# Oxidation time for removing a boron-rich layer

## The model I work in

A planar layer of composition $\mathrm{SiB}_n$ lies on silicon. It has thickness $w$ and contains $N_f$ formula units per unit volume. From time $t=0$ I expose it to oxygen at constant temperature and pressure, and I call it removed when its last formula unit has been turned into oxide. I want this clearing time $t_c$. My premises are:

1. The layer is uniform and oxidises at a sharp plane front. Silicon and boron are oxidised together, in the ratio $1:n$, to $\mathrm{SiO_2}$ and $\mathrm{B_2O_3}$.
2. No boron is lost to the gas or to the substrate. The layer is consumed by oxidation alone, it holds no dissolved oxygen, and the substrate does not react while any of the layer remains.
3. The mixed oxide is uniform and free of pores. Its volume is $b$ times the volume of the layer consumed, and the whole expansion goes into thickness. Oxide already formed is pushed outward as a rigid slab.
4. Oxygen crosses the oxide as dissolved $\mathrm{O_2}$ with a constant diffusivity $D$. The gas holds the concentration at the outer surface at the solubility $C^*$.
5. The front consumes $kC_i$ molecules of $\mathrm{O_2}$ per unit area and time, where $C_i$ is the dissolved concentration at the front and $k$ is a constant with the dimension of a velocity.
6. The oxygen profile is quasi-steady: at each instant it is the steady profile for the current oxide thickness. Problem 6 drops this premise and bounds its effect.

I measure depth $z$ inward from the outer surface of the oxide, so the oxide is at rest in my frame and the front lies at $z=x(t)$. Fluxes are positive inward. All oxygen concentrations and fluxes count $\mathrm{O_2}$ molecules. Unless I add a cap explicitly, the layer starts bare, $x(0)=0$.

## Problem 1. The oxygen demand

*Find the number $N_1$ of oxygen molecules bound per unit volume of mixed oxide, and the number $\Gamma$ needed per unit area to convert the whole layer.*

**Solution.** One formula unit contains one silicon atom and $n$ boron atoms, so it yields one $\mathrm{SiO_2}$ and $n/2$ units of $\mathrm{B_2O_3}$:

$$\mathrm{SiB}_n+\nu\,\mathrm{O_2}\;\longrightarrow\;\mathrm{SiO_2}+\frac n2\,\mathrm{B_2O_3}.$$

Counting oxygen atoms on both sides gives $2\nu=2+3n/2$, hence

$$\nu=1+\frac{3n}{4}.\tag{1}$$

Boron takes the fraction $3n/(4+3n)$ of this oxygen.

Now I let the front consume a thickness $s$ of the layer. Per unit area that is $N_fs$ formula units, which bind $\nu N_fs$ molecules. By premises 2 and 3 all the products stay in an oxide of thickness $x=bs$. Dividing the bound oxygen by this thickness gives

$$N_1=\frac{\nu N_f}{b}=\left(1+\frac{3n}{4}\right)\frac{N_f}{b}.\tag{2}$$

The layer is gone when $s=w$, that is, when the oxide has reached the thickness $x=bw$. The oxygen bound by then is

$$\Gamma=N_1\,bw=\nu N_fw.\tag{3}$$

The expansion cancels in $\Gamma$: a larger $b$ spreads the same oxygen over a thicker oxide. The same count for boron gives $nN_fw$ atoms per unit area, which end up in the oxide at the concentration $nN_f/b$.

## Problem 2. The flux through an oxide of given thickness

*For an oxide of thickness $x$, find the oxygen concentration at the front and the flux $J$ that reaches it.*

**Solution.** In a steady state with constant $D$, the diffusion equation reduces to $\partial^2C/\partial z^2=0$. The profile is therefore a straight line from $C^*$ at $z=0$ to $C_i$ at $z=x$. By Fick's law it carries the flux $D(C^*-C_i)/x$, and by premise 5 the front consumes $kC_i$. I equate the two:

$$J=\frac{D\,(C^*-C_i)}{x}=kC_i .$$

Solving for $C_i$ and substituting back, I obtain

$$C_i=\frac{C^*}{1+kx/D},\qquad J=\frac{C^*}{1/k+x/D}.\tag{4}$$

The denominator of $J$ is the sum of a reaction resistance $1/k$, which stays fixed, and a diffusion resistance $x/D$, which grows with the oxide. For $kx/D\to0$ the front sees the full solubility and the flux tends to $kC^*$. For $kx/D\to\infty$ the ratio $C_i/C^*$ tends to zero and the flux approaches $DC^*/x$.

## Problem 3. The growth law and the clearing time

*Find the oxide thickness as a function of time, and from it the time at which a bare layer is completely converted.*

**Solution.** Each added slice $dx$ of oxide binds $N_1\,dx$ molecules per unit area, and the flux delivers $J\,dt$ of them. With Eq. (4) the balance reads

$$N_1\frac{dx}{dt}=\frac{C^*}{1/k+x/D}.$$

I multiply numerator and denominator on the right by $2D$ and divide by $N_1$. This gives the Deal–Grove form

$$\frac{dx}{dt}=\frac{B}{2x+A},\qquad A=\frac{2D}{k},\qquad B=\frac{2DC^*}{N_1}.\tag{5}$$

Here $A$ is a length and $B$ is an area per unit time. The variables separate as $(2x+A)\,dx=B\,dt$, and integration from $x(0)=0$ gives

$$x^2+Ax=Bt.\tag{6}$$

The root that vanishes at $t=0$ is

$$x(t)=\frac A2\left(\sqrt{1+\frac{4Bt}{A^2}}-1\right).\tag{7}$$

The thickness of layer still unconverted is $w-x(t)/b$. Equation (5) makes $x$ strictly increasing, and Eq. (7) grows without bound, so this remainder reaches zero at one finite time. I find that time by putting $x=bw$ into Eq. (6):

$$\boxed{\,t_c=\frac{bw\,(bw+A)}{B}\,},\qquad B=\frac{2DC^*}{N_1},\quad A=\frac{2D}{k},\quad N_1=\left(1+\frac{3n}{4}\right)\frac{N_f}{b}.\tag{8}$$

This is the clearing time of a bare layer under premises 1 to 6. Equations (5) to (7) apply for $0\le t\le t_c$, because the value of $N_1$ in them belongs to a front that is consuming $\mathrm{SiB}_n$.

## Problem 4. The reaction-limited regime

*Split $t_c$ into a reaction part and a diffusion part. Find how thin the layer must be for the reaction part to give $t_c$ within a relative tolerance $\delta$, and find how $t_c$ responds to each parameter.*

**Solution.** Equation (8) is the sum of a term linear in $w$ and a term quadratic in $w$. I use $A/B=N_1/(kC^*)$ in the first and Eq. (3) in both:

$$t_c=t_r+t_d,\qquad t_r=\frac{A\,bw}{B}=\frac{\nu N_fw}{kC^*},\qquad t_d=\frac{(bw)^2}{B}=\frac{\nu N_f\,b\,w^2}{2DC^*}.\tag{9}$$

The reaction time $t_r$ is the demand $\Gamma$ divided by the largest flux that Eq. (4) allows, $kC^*$. The diffusion time $t_d$ equals $\Gamma/C^*$ multiplied by $bw/(2D)$, which is the diffusion resistance averaged over the oxide thicknesses from $0$ to $bw$. Their ratio is

$$\varepsilon=\frac{t_d}{t_r}=\frac{bw}{A}=\frac{k\,bw}{2D},\qquad t_c=t_r(1+\varepsilon).\tag{10}$$

I call the layer reaction-limited when $\varepsilon\ll1$. The two parts are equal at the layer thickness $w_\times=A/b$, so "thin" means $w\ll w_\times$. By Eq. (4), the concentration at the front falls from $C^*$ at the start to $C^*/(1+2\varepsilon)$ at clearing.

In the limit $\varepsilon\to0$ the clearing time is $t_r$, which contains neither $D$ nor $b$. The front then moves through the layer at the constant speed

$$v=\frac{w}{t_r}=\frac{kC^*}{\nu N_f},\tag{11}$$

while the oxide thickens at the speed $bv=B/A$.

For finite $\varepsilon$, the estimate $t_r$ falls short of $t_c$ by the fraction

$$f=\frac{t_c-t_r}{t_c}=\frac{\varepsilon}{1+\varepsilon}.\tag{12}$$

For $0<\delta<1$, the requirement $f\le\delta$ is equivalent to $\varepsilon\le\delta/(1-\delta)$, or

$$w\le w_\delta=\frac{A}{b}\,\frac{\delta}{1-\delta}.\tag{13}$$

Since $t_r<t_c$, an oxidation stopped at $t_r$ leaves part of the layer behind. At that time $4Bt_r/A^2=4\varepsilon$, and Eq. (7) gives the unconverted fraction

$$r=1-\frac{x(t_r)}{bw}=1-\frac{\sqrt{1+4\varepsilon}-1}{2\varepsilon}=\varepsilon-2\varepsilon^2+O(\varepsilon^3).\tag{14}$$

For the response to the parameters I treat $n$, $N_f$, $w$, $b$, $k$, $D$ and $C^*$ as independent, so that $N_1$ changes with $b$ according to Eq. (2). Both terms of Eq. (9) are products of powers. The logarithmic derivative of their sum is therefore the mean of the two exponents, weighted by $1-f$ for $t_r$ and by $f$ for $t_d$:

| Parameter $p$ | $\partial\ln t_c/\partial\ln p$ | Limit $\varepsilon\to0$ |
|---|---|---|
| $w$ | $1+f$ | $1$ |
| $N_f$ | $1$ | $1$ |
| $C^*$ | $-1$ | $-1$ |
| $k$ | $-(1-f)$ | $-1$ |
| $D$ | $-f$ | $0$ |
| $b$ | $f$ | $0$ |

With the other parameters fixed, the composition enters both terms through the common factor $\nu=1+3n/4$. It scales the clearing time and leaves $\varepsilon$ unchanged.

## Problem 5. The regime from two clearing times

*Two bare layers differ in thickness alone, with values $w$ and $2w$, and clear in the times $t_1$ and $t_2$ under the same conditions. Recover $t_r$, $t_d$ and $\varepsilon$ for the thinner one.*

**Solution.** Doubling the thickness doubles the reaction part and quadruples the diffusion part, so

$$t_1=t_r+t_d,\qquad t_2=2t_r+4t_d .$$

I solve this linear pair and take the ratio of the solutions:

$$t_r=2t_1-\frac{t_2}{2},\qquad t_d=\frac{t_2}{2}-t_1,\qquad \varepsilon=\frac{t_2-2t_1}{4t_1-t_2}.\tag{15}$$

The ratio $t_2/t_1=2(1+2\varepsilon)/(1+\varepsilon)$ rises from 2 in the reaction limit to 4 in the diffusion limit. It identifies the regime without any knowledge of $n$, $N_f$ or $b$.

If I also know $\Gamma$ and $w$, then $t_r$ gives me the product $kC^*$ and $t_d$ gives me $DC^*/b$. Multiplying $C^*$ by any factor while dividing $k$ and $D$ by the same factor leaves Eq. (9) unchanged. Clearing times described by that equation therefore cannot determine $C^*$ separately.

## Problem 6. The error of the quasi-steady profile

*Drop premise 6 and keep premises 1 to 5. Bound the difference between the resulting clearing time and Eq. (8).*

**Solution.** The concentration now obeys the time-dependent diffusion equation in the growing oxide:

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial z^2}\quad(0<z<x),\qquad C(0,t)=C^*.$$

I write $\dot x=dx/dt$. The flux relative to the moving front is the diffusive flux minus $C_i\dot x$, and this relative flux feeds the reaction. The conditions at the front are thus

$$-D\left.\frac{\partial C}{\partial z}\right|_{z=x}=(k+\dot x)\,C_i,\qquad N_1\dot x=kC_i.\tag{16}$$

To obtain a relation between $x$ and $t$ without solving for the profile, I follow its first moment,

$$M(t)=\int_0^{x(t)}z\,C(z,t)\,dz .$$

I differentiate with the Leibniz rule, insert the diffusion equation and integrate by parts:

$$\frac{dM}{dt}=xC_i\dot x+Dx\left.\frac{\partial C}{\partial z}\right|_{z=x}+D\,(C^*-C_i).$$

By the first condition in Eq. (16), the first two terms add up to $-xkC_i$. By the second, $C_i=N_1\dot x/k$. Hence

$$\frac{dM}{dt}=DC^*-N_1x\dot x-\frac{DN_1}{k}\,\dot x .$$

For a bare start both $x$ and $M$ vanish at $t=0$. I integrate in time, divide by $DC^*$ and use the definitions of $A$ and $B$:

$$t=\frac{x^2+Ax}{B}+\frac{M}{DC^*}.\tag{17}$$

This is Eq. (6) with one added term, which I now bound. A concentration is non-negative, so $M\ge0$ and $\dot x\ge0$. By the maximum principle for the diffusion equation, the largest value of $C$ lies on the outer surface or on the front. Whenever $C_i>0$, Eq. (16) makes the slope at the front negative, so larger values lie just inside the oxide and the maximum cannot be at the front. It follows that $C\le C^*$ throughout, and so $M\le C^*x^2/2$.

I call the clearing time of this time-dependent problem $t_c'$ and set $x=bw$ in Eq. (17):

$$0\le t_c'-t_c\le\frac{(bw)^2}{2D},\qquad 0\le\frac{t_c'-t_c}{t_c}\le\frac{C^*}{N_1}\,f.\tag{18}$$

The second form follows from the first on dividing by Eq. (8), with $B/(2D)=C^*/N_1$ and $bw/(bw+A)=f$. Equation (8) is thus a lower bound on $t_c'$. Its relative error is at most the ratio of dissolved to bound oxygen, $C^*/N_1$, multiplied by a factor $f$ that tends to zero in the reaction limit.

## Problem 7. A layer under a glass cap

*Return to the quasi-steady profile. Let the layer start under a dopant glass of thickness $x_0$, which takes up no oxygen by reaction and has the same $D$ and $C^*$ as the mixed oxide. Find the extra time that the cap costs.*

**Solution.** Equation (4) still holds if $x$ is the total thickness of cap and new oxide. The new oxide still binds $N_1$ molecules per unit volume, so Eq. (5) holds as well. What changes are the limits of integration, which now run from $x_0$ to $x_0+bw$:

$$t_{\mathrm{cap}}=\frac1B\int_{x_0}^{x_0+bw}(2x+A)\,dx=\frac{bw\,(bw+2x_0+A)}{B}.\tag{19}$$

Subtracting Eq. (8), I find

$$t_{\mathrm{cap}}-t_c=\frac{2x_0\,bw}{B}=\frac{\Gamma x_0}{DC^*}.\tag{20}$$

The cap thus adds the fixed resistance $x_0/D$ to the path of all the oxygen that the layer needs. In terms of the reaction time, $t_{\mathrm{cap}}=t_r\,(1+\varepsilon+2x_0/A)$. A capped layer is reaction-limited when $bw+2x_0\ll A$, which restricts the cap as well as the layer.

## Problem 8. A thin layer in the reaction-limited regime

*Take a bare model layer of thickness $w=$ 4 nm with the following assumed parameters.*

| Assumed parameter | Value |
|---|---|
| Boron atoms per formula unit, $n$ | 6 |
| Formula-unit density, $N_f$ | 1.5 × 10²² cm⁻³ |
| Volume expansion, $b$ | 4 |
| Oxygen solubility, $C^*$ | 5 × 10¹⁶ cm⁻³ |
| Oxygen diffusivity, $D$ | 2 × 10⁻⁸ cm²/s |
| Reaction constant, $k$ | 0.001 cm/s |

*Decide whether it is reaction-limited within a tolerance $\delta=$ 5 %. Find its clearing time, and compare with other thicknesses and with the same layer under a cap of $x_0=$ 40 nm.*

**Solution.** All the numbers below are results for this model layer.

**Oxygen demand.** Equation (1) gives $\nu=$ 5.5 molecules per formula unit, of which boron takes 81.8 %. From Eqs. (2) and (3), $N_1=$ 2.06 × 10²² cm⁻³ and $\Gamma=$ 3.30 × 10¹⁶ cm⁻². The finished oxide is $bw=$ 16 nm thick and holds all 3.60 × 10¹⁶ boron atoms per cm² of the original layer.

**Regime.** The constants of Eq. (5) are $A=$ 400 nm and $B=$ 9.70 nm²/s. The crossover thickness is $w_\times=$ 100 nm, and $\varepsilon=$ 0.0400. Equation (13) allows thicknesses up to $w_\delta=$ 5.26 nm. My layer is thinner than that, so it is reaction-limited within the tolerance. At the moment of clearing, the concentration at the front is still 92.6 % of $C^*$.

**Times.** The front speed of Eq. (11) is $v=$ 0.00606 nm/s, which gives $t_r=$ 660 s. Diffusion adds $t_d=$ 26.4 s, so Eq. (8) gives $t_c=$ 686 s. The estimate $t_r$ is short by $f=$ 3.85 %, and by Eq. (14) an oxidation stopped at $t_r$ would leave 3.71 % of the layer unconverted. By Eq. (18), the quasi-steady premise shortens the clearing time by at most 6.4 × 10⁻⁵ s, a relative error of at most 9.3 × 10⁻⁸.

**Other thicknesses.** With the same parameters, Eqs. (8) to (12) give:

| $w$ (nm) | $\varepsilon$ | $t_r$ (s) | $t_c$ (s) | $f$ (%) |
|---|---|---|---|---|
| 1 | 0.0100 | 165 | 167 | 0.990 |
| 4 | 0.0400 | 660 | 686 | 3.85 |
| 20 | 0.200 | 3300 | 3960 | 16.7 |
| 100 | 1 | 16500 | 33000 | 50 |

The first two rows meet the tolerance and the last two do not; the last row lies at the crossover. For the comparison of Problem 5, a layer twice as thick as mine clears in 1430 s, which is 2.08 times as long, against a factor of 2 in the reaction limit.

The clearing time $t_c$ of a bare layer is plotted against $w$ on logarithmic axes, together with its two parts from Eq. (9), with all the assumed parameters held fixed. Up to $w_\delta=$ 5.26 nm, the reaction part $t_r$, a line of slope 1, gives $t_c$ within 5 %. The diffusion part $t_d$, a line of slope 2, overtakes it at $w_\times=$ 100 nm, and for thicker layers $t_c$ bends toward this steeper line.

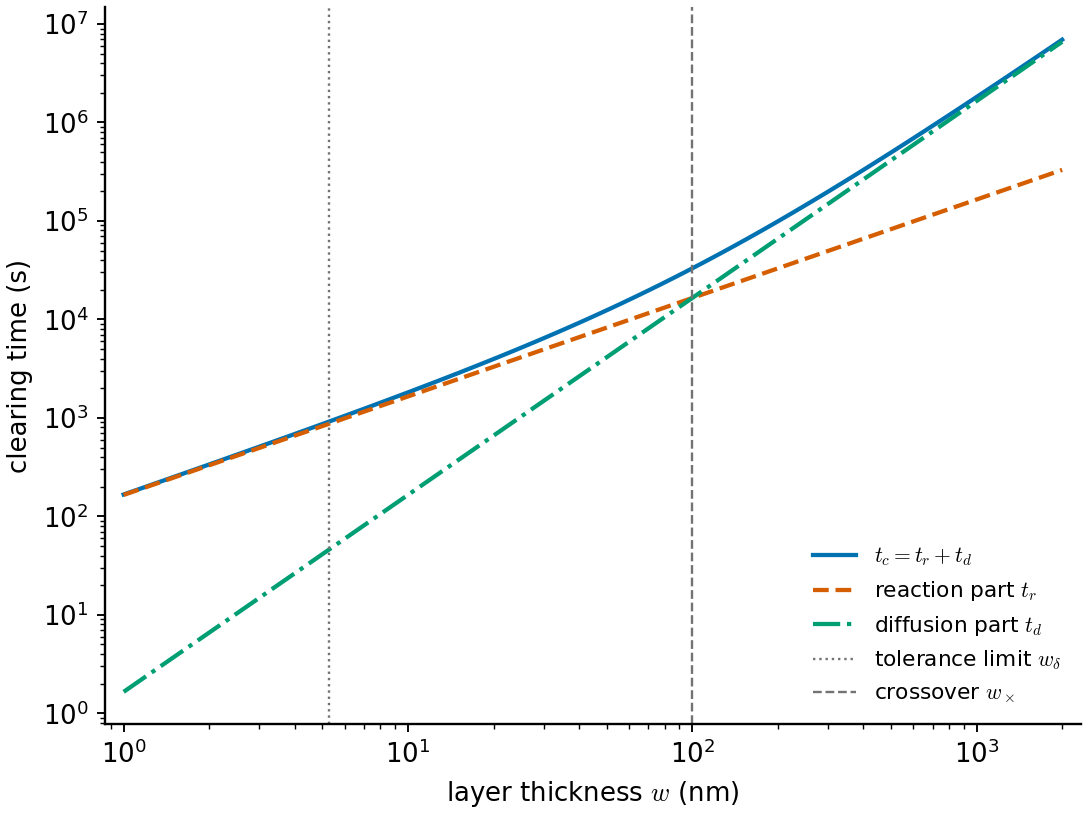

**The cap.** Equation (20) adds 132 s, for a total of 818 s. The estimate $t_r$ is then short by 19.4 %, so the capped layer fails the tolerance that the bare layer meets.

**Dependence on the assumed parameters.** For the bare layer, doubling $b$ or halving $D$ doubles $t_d$ and raises the clearing time to 713 s. Halving $k$ doubles $t_r$ and raises it to 1350 s. The thin bare layer is therefore governed by its oxygen demand and by the reaction flux $kC^*$:

$$t_c=\left(1+\frac{3n}{4}\right)\frac{N_f\,w}{kC^*}\,(1+\varepsilon).$$

With the assumed parameters, the factor in front of $(1+\varepsilon)$ is 660 s, and the layer is completely converted after 686 s.